# Electrode barrier or deeper traps: two ways to cut leakage

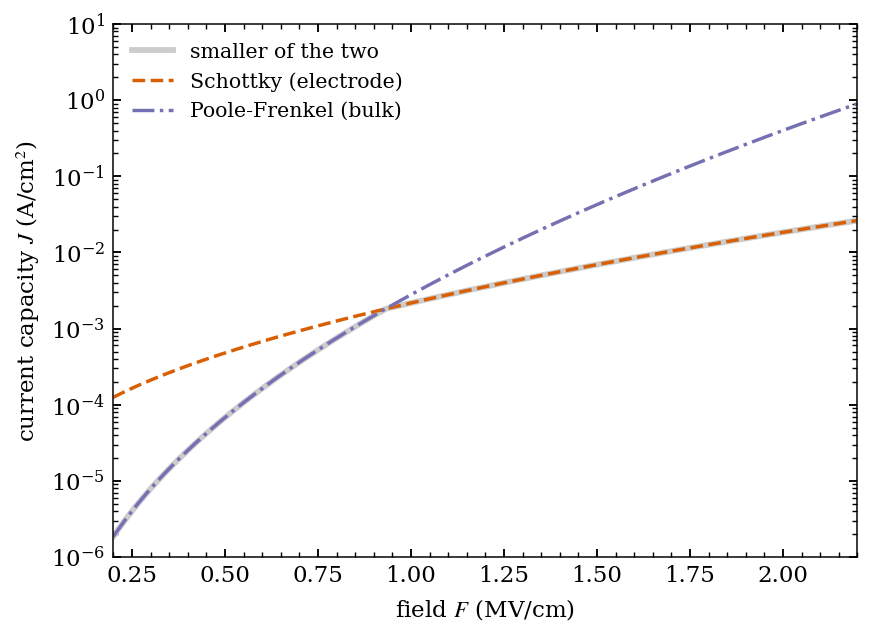

The horizontal axis is the field $F$, linear from 0.2 to 2.2 MV/cm. The vertical axis is the current capacity $J$, logarithmic from $10^{-6}$ to $10^{1}$ A/cm². Two curves rise from left to right, both flattening as they go. The dashed orange one, Schottky emission from the electrode, climbs from just above $10^{-4}$ to nearly $3\times10^{-2}$ A/cm². The dash-dotted violet one, Poole-Frenkel conduction through bulk traps, starts near $2\times10^{-6}$ and ends just below 1 A/cm². They cross once, slightly below 1 MV/cm. A broad grey line follows the lower curve throughout: violet before the crossing, orange after it, with a kink between.

The curves are computed from a model insulator at 400 K, with a permittivity close to that of zirconium oxide, an electrode barrier of 0.90 eV and traps 0.94 eV deep. Injection and bulk transport act in series, so the grey line estimates the leakage. Tunnelling is left out.

Suppose you can add 0.08 eV to either the barrier or the trap depth, with all else fixed. At 400 K, $k_BT\ln 10 \approx 0.079$ eV, so either change lowers its own curve by about one decade, without altering its shape.

- **Higher barrier:** best to the right of the crossing, where leakage drops by the full decade. To the left the gain shrinks, and it vanishes below about 0.45 MV/cm, where orange started more than a decade above violet.
- **Deeper traps:** best to the left of the crossing, again by a full decade. To the right the gain fades until violet stands one decade above orange; read that field from the figure. Beyond it, the deeper traps buy nothing.

At the original crossing the two options tie. Applying both lowers the whole grey line by a decade and leaves the kink at the same field.

The run behind this took under 0.01 s of wall time on one thread of Intel Xeon at 2.3 GHz. The host was shared, so the time is rough.
